\section{Reflectance of a lossless quarter-wave stack}

A stack of $N$ bilayers stands in vacuum. Each bilayer consists of one layer of index $n_H$ and one of index $n_L$, and each layer is a quarter wave thick. At normal incidence the reflectance is
\begin{equation}
R_N=\tanh^2\!\left(N\ln\frac{n_H}{n_L}\right).
\label{eq:result}
\end{equation}
This page derives the formula, finds a condition under which it gives the peak of the reflectance, and extracts the number of bilayers needed for a chosen reflectance.

\subsection{Premises and conventions}

\begin{itemize}
\item The layers are homogeneous, isotropic, non-magnetic and laterally infinite, with flat and sharp interfaces.
\item The indices $n_H$ and $n_L$ are real, positive and different. Real indices mean no absorption.
\item A monochromatic plane wave of vacuum wavelength $\lambda$ arrives at normal incidence. The media in front of and behind the stack are vacuum, with index 1.
\item The time factor is $e^{-i\omega t}$, and $z$ points into the stack. The electric field is $E(z)$ along $x$, and the magnetic field is $H(z)$ along $y$.
\item Seen from the source, the order is vacuum, $H$, $L$, $H$, $L$, \dots, $H$, $L$, vacuum.
\end{itemize}

With $k_0=\omega/c=2\pi/\lambda$ and the vacuum impedance $Z_0=\mu_0c$, define $h=Z_0H$, which has the unit of an electric field. Both $E$ and $h$ are tangential to the interfaces. They are therefore continuous there, because the interfaces carry no surface current.

\subsection{Transfer matrix of one layer}

For these fields, Faraday's law and the Amp\`ere--Maxwell law reduce to
\begin{equation}
\frac{dE}{dz}=ik_0h,\qquad \frac{dh}{dz}=ik_0n^2E .
\label{eq:maxwell}
\end{equation}
Differentiating the first equation and inserting the second gives $E''=-(nk_0)^2E$. The solution with given values at $z=0$ is
\begin{align}
E(z)&=E(0)\cos(nk_0z)+\frac{i}{n}h(0)\sin(nk_0z),\\
h(z)&=in\,E(0)\sin(nk_0z)+h(0)\cos(nk_0z).
\end{align}
Let the layer have thickness $d$ and phase thickness $\delta=nk_0d=2\pi nd/\lambda$. Solving for the fields at the front in terms of those at the back amounts to replacing $\delta$ by $-\delta$:
\begin{equation}
\begin{pmatrix}E(0)\\h(0)\end{pmatrix}
=M_n\begin{pmatrix}E(d)\\h(d)\end{pmatrix},\qquad
M_n=\begin{pmatrix}\cos\delta&-\frac{i}{n}\sin\delta\\[2pt]-in\sin\delta&\cos\delta\end{pmatrix}.
\label{eq:layer}
\end{equation}
The determinant is $\cos^2\delta+\sin^2\delta=1$. Since $E$ and $h$ are continuous at each interface, the matrix $M$ of the whole stack is the product of the layer matrices, in the order in which the light meets the layers.

\subsection{From the matrix to the reflectance}

In vacuum, equation \eqref{eq:maxwell} gives $h=E$ for a wave travelling towards $+z$ and $h=-E$ for one travelling towards $-z$. For an incident wave of unit amplitude, the front surface has $E=1+r$ and $h=1-r$. Behind the stack there is an outgoing wave alone, so that $E=h=t$. Hence
\begin{equation}
\begin{pmatrix}1+r\\1-r\end{pmatrix}=t\,M\begin{pmatrix}1\\1\end{pmatrix}
= t\begin{pmatrix}f\\g\end{pmatrix},
\label{eq:boundary}
\end{equation}
where $f=M_{11}+M_{12}$ and $g=M_{21}+M_{22}$. The sum and the difference of the two rows give
\begin{equation}
t=\frac{2}{f+g},\qquad r=\frac{f-g}{f+g},\qquad \frac{r}{t}=\frac{f-g}{2}.
\label{eq:rt}
\end{equation}

The reflectance is $R=|r|^2$ and the transmittance is $T=|t|^2$. Their sum follows from the energy flux, which is proportional to $\mathrm{Re}(E^*h)$. By equation \eqref{eq:maxwell},
\begin{equation}
\frac{d}{dz}\mathrm{Re}(E^*h)=\mathrm{Re}\left(-ik_0|h|^2+ik_0n^2|E|^2\right)=0,
\end{equation}
because $n$ is real. The flux expression equals $1-|r|^2$ at the front and $|t|^2$ at the back, so $R+T=1$.

\subsection{The quarter-wave stack}

A quarter-wave layer has optical thickness $nd=\lambda/4$, so $\delta=\pi/2$. The cosines in equation \eqref{eq:layer} vanish. With $q=n_H/n_L$, the matrix of one bilayer is
\begin{equation}
P=\begin{pmatrix}0&-\frac{i}{n_H}\\-in_H&0\end{pmatrix}
\begin{pmatrix}0&-\frac{i}{n_L}\\-in_L&0\end{pmatrix}
=-\begin{pmatrix}q^{-1}&0\\0&q\end{pmatrix}.
\label{eq:bilayer}
\end{equation}
A diagonal matrix is raised to a power entry by entry:
\begin{equation}
P^N=(-1)^N\begin{pmatrix}q^{-N}&0\\0&q^N\end{pmatrix}.
\end{equation}
Thus $f=(-1)^Nq^{-N}$ and $g=(-1)^Nq^N$. Equation \eqref{eq:rt} becomes
\begin{equation}
r=\frac{q^{-N}-q^N}{q^{-N}+q^N}=-\tanh(N\ln q),\qquad
t=\frac{(-1)^N}{\cosh(N\ln q)}.
\label{eq:amplitude}
\end{equation}
The square of $r$ is equation \eqref{eq:result}. The sum $R+T=\tanh^2+\operatorname{sech}^2=1$ agrees with the flux argument.

Exchanging the two materials replaces $q$ by $1/q$. This reverses the sign of $r$ and leaves $R$ unchanged. The reflectance therefore depends on the contrast through
\begin{equation}
\eta=|\ln q|=\left|\ln\frac{n_H}{n_L}\right|.
\end{equation}

\subsection{A second route: adding up the interfaces}

The same result follows from the Fresnel coefficients, and this route shows what each interface contributes. For a step from index $n_a$ to index $n_b$, the coefficient is
\begin{equation}
\rho_{ab}=\frac{n_a-n_b}{n_a+n_b}=\tanh\left(\frac12\ln\frac{n_a}{n_b}\right).
\end{equation}
Number the interfaces $j=0,1,\dots,2N$ from the front. Let $r_j$ be the reflection amplitude of interface $j$ together with everything behind it. Airy's formula for a layer, with the round-trip phase factor $e^{2i\delta}=e^{i\pi}=-1$, reads
\begin{equation}
r_j=\frac{\rho_j-r_{j+1}}{1-\rho_jr_{j+1}} .
\end{equation}
This is the subtraction theorem of the hyperbolic tangent. Writing $r_j=\tanh x_j$ and $\rho_j=\tanh a_j$ turns it into $x_j=a_j-x_{j+1}$. The last interface has $x_{2N}=a_{2N}$, so
\begin{equation}
x_0=\sum_{j=0}^{2N}(-1)^ja_j .
\end{equation}
There are $N$ steps from $H$ to $L$, at odd $j$, and each contributes $-\frac12\ln q$. There are $N-1$ steps from $L$ to $H$, at even $j$, and each also contributes $-\frac12\ln q$. The two vacuum interfaces contribute $-\frac12\ln n_H$ and $+\frac12\ln n_L$, which together make one more $-\frac12\ln q$. The total is
\begin{equation}
x_0=-\frac{2N}{2}\ln q=-N\ln q,
\end{equation}
in agreement with equation \eqref{eq:amplitude}. The alternating sign of the index step compensates the phase factor $-1$ of each layer, so all inner interfaces add with the same sign.

\subsection{When the quarter-wave point is the peak}

Let both layers keep a common phase thickness $\delta$, and let $\delta$ vary at fixed indices. This describes a common scaling of all thicknesses at fixed $\lambda$. It also describes a scan of $\lambda$ if the indices do not depend on wavelength. The question is whether $R$ is greatest at $\delta=\pi/2$.

\paragraph{Separating the number of bilayers.} The bilayer matrix $P(\delta)$ has determinant 1. With $X=\frac12\operatorname{tr}P$, the Cayley--Hamilton theorem gives $P^2=2XP-1$. By induction,
\begin{equation}
P^N=U_{N-1}(X)\,P-U_{N-2}(X)\,1,
\label{eq:cheb}
\end{equation}
where the Chebyshev polynomials obey $U_{-1}=0$, $U_0=1$ and $U_{m+1}=2XU_m-U_{m-1}$. The unit matrix drops out of $f-g=M_{11}-M_{22}+M_{12}-M_{21}$. Equation \eqref{eq:rt} and $R+T=1$ therefore yield
\begin{equation}
\frac{R}{1-R}=U_{N-1}^2(X)\,F,\qquad
F=\frac14\left|P_{11}-P_{22}+P_{12}-P_{21}\right|^2 .
\label{eq:ratio}
\end{equation}
The left side increases with $R$, so it suffices to maximise the right side.

\paragraph{The factor $F$.} Multiplying the two layer matrices gives
\begin{align}
P_{11}-P_{22}&=\left(q-\frac1q\right)\sin^2\delta,\\
P_{12}-P_{21}&=i(n_H+n_L)\left(1-\frac{1}{n_Hn_L}\right)\sin\delta\cos\delta .
\end{align}
The first difference is real and the second is imaginary, so their squared moduli add. With $u=\sin^2\delta$,
\begin{equation}
4F=\alpha^2u^2+\beta^2u(1-u),
\end{equation}
\begin{equation}
\alpha=\frac{n_H^2-n_L^2}{n_Hn_L},\qquad
\beta=\frac{(n_H+n_L)(1-n_Hn_L)}{n_Hn_L}.
\end{equation}
The derivative of $4F$ with respect to $u$ is $2\alpha^2u+\beta^2(1-2u)$. It is linear in $u$, with the value $\beta^2$ at $u=0$ and $2\alpha^2-\beta^2$ at $u=1$. It is non-negative on the whole interval if $\beta^2\le2\alpha^2$, that is, if
\begin{equation}
|1-n_Hn_L|\le\sqrt2\,|n_H-n_L| .
\label{eq:condition}
\end{equation}
Then $F$ is greatest at $u=1$.

\paragraph{The factor $U_{N-1}^2$.} Half the trace is
\begin{equation}
X=1-u\,(1+\cosh\eta),
\end{equation}
which falls from $1$ at $u=0$ to $-\cosh\eta$ at $u=1$. Where $|X|\le1$, set $X=\cos\theta$. Then $U_{N-1}=\sin N\theta/\sin\theta$ is a sum of $N$ phase factors, and $|U_{N-1}|\le N$. Where $X=-\cosh\xi$ with $0\le\xi\le\eta$,
\begin{equation}
|U_{N-1}|=\frac{\sinh N\xi}{\sinh\xi}=\sum_{j=0}^{N-1}e^{(N-1-2j)\xi}.
\end{equation}
The terms $j$ and $N-1-j$ pair up to hyperbolic cosines, so the sum is at least $N$ and does not decrease with $\xi$. Hence $|U_{N-1}|$ is also greatest at $u=1$.

Under condition \eqref{eq:condition} both non-negative factors in equation \eqref{eq:ratio} reach their maximum at $u=1$, where $\delta=\pi/2$. There $F=\sinh^2\eta$, and the product is $\sinh^2N\eta$. This gives $R=\tanh^2N\eta$ once more, now identified as the peak value. Condition \eqref{eq:condition} is sufficient for this conclusion. The value of $R$ at $\delta=\pi/2$ does not depend on it.

\subsection{Number of bilayers for a chosen reflectance}

Let $R_t$ be the target, with $0<R_t<1$. Since $\tanh$ increases, $R_N\ge R_t$ is equivalent to
\begin{equation}
N\ge N_t,\qquad N_t=\frac{\operatorname{artanh}\sqrt{R_t}}{|\ln(n_H/n_L)|}.
\label{eq:count}
\end{equation}
The required number is the smallest integer that satisfies this inequality. At fixed $R_t$, the real number $N_t$ scales as $1/|\ln(n_H/n_L)|$.

To express this through the index difference, set $\Delta=|n_H-n_L|$ and $\bar n=(n_H+n_L)/2$. Then
\begin{equation}
\eta=\ln\frac{\bar n+\Delta/2}{\bar n-\Delta/2}
=2\operatorname{artanh}\frac{\Delta}{2\bar n}
=\frac{\Delta}{\bar n}+\frac{\Delta^3}{12\,\bar n^3}+\dots
\label{eq:eta}
\end{equation}
and therefore
\begin{equation}
N_t=\frac{\bar n}{\Delta}\operatorname{artanh}\sqrt{R_t}\,
\left(1-\frac{\Delta^2}{12\,\bar n^2}+\dots\right).
\label{eq:scaling}
\end{equation}
For $\Delta\ll\bar n$ and at fixed mean index, the number of bilayers scales as $1/|n_H-n_L|$. All terms in the series \eqref{eq:eta} are positive. The leading term of equation \eqref{eq:scaling} thus lies above $N_t$.

Two limits of the reflectance follow from equation \eqref{eq:result}. For $N\eta\ll1$ it becomes $R_N\simeq(N\eta)^2$, so the amplitudes of the bilayers add. For $N\eta\gg1$ the transmittance becomes
\begin{equation}
1-R_N=\frac{1}{\cosh^2N\eta}\simeq4e^{-2N\eta},
\end{equation}
so each further bilayer multiplies it by $e^{-2\eta}$.

\subsection{Numerical illustration: an idealised Ru/Si pair}

Take a lossless model of a Ru/Si mirror at $\lambda=13.5$~nm. The layer labelled Si has the assumed index $n_H=0.999$, and the layer labelled Ru has the assumed index $n_L=0.89$. The target is $R_t=0.9$. The numbers below belong to this model.

The quarter-wave thicknesses are
\begin{equation}
d_H=\frac{\lambda}{4n_H}=3.38~\mathrm{nm},\qquad
d_L=\frac{\lambda}{4n_L}=3.79~\mathrm{nm}.
\end{equation}
In condition \eqref{eq:condition} the left side is 0.111 and the right side is 0.154. The condition holds, and the quarter-wave point is the peak.

The contrast parameter is $\eta=0.1155$, and equation \eqref{eq:count} gives
\begin{equation}
N_t=\frac{\operatorname{artanh}\sqrt{0.9}}{0.1155}=15.74.
\end{equation}
The leading term of equation \eqref{eq:scaling} gives 15.76, which rounds up to the same integer. The model mirror therefore needs $N=16$ bilayers, with a total thickness of 115~nm. Its peak reflectance is
\begin{equation}
R_N=\tanh^2(16\times 0.1155)=0.906,
\end{equation}
while one bilayer fewer gives 0.882, which is below the target.

The full transmittance $1-R_N$ is compared with its limit $4e^{-2N\eta}$ for $N\eta\gg1$, at the fixed indices $n_H=0.999$ and $n_L=0.89$ and with $N$ drawn as a continuous variable. The limit lies well above the full result for few bilayers and approaches it as $N$ grows, where the logarithmic plot becomes a straight line. The full curve falls to the target level $1-R_t$ at $N_t=15.74$, where the two curves are already close.

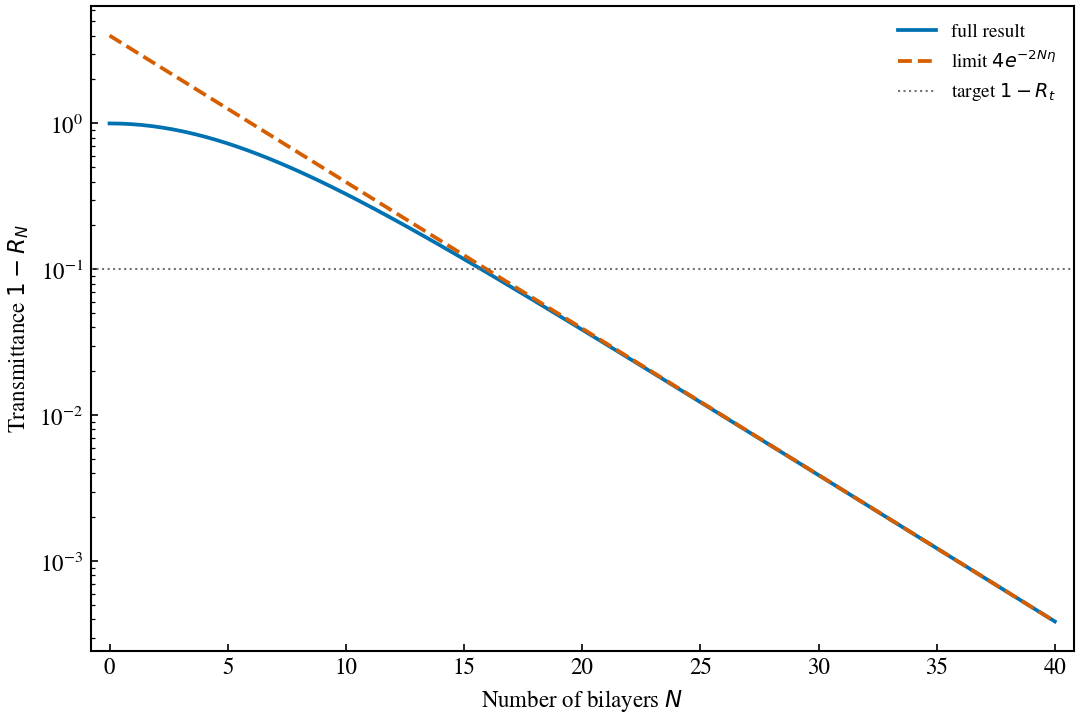

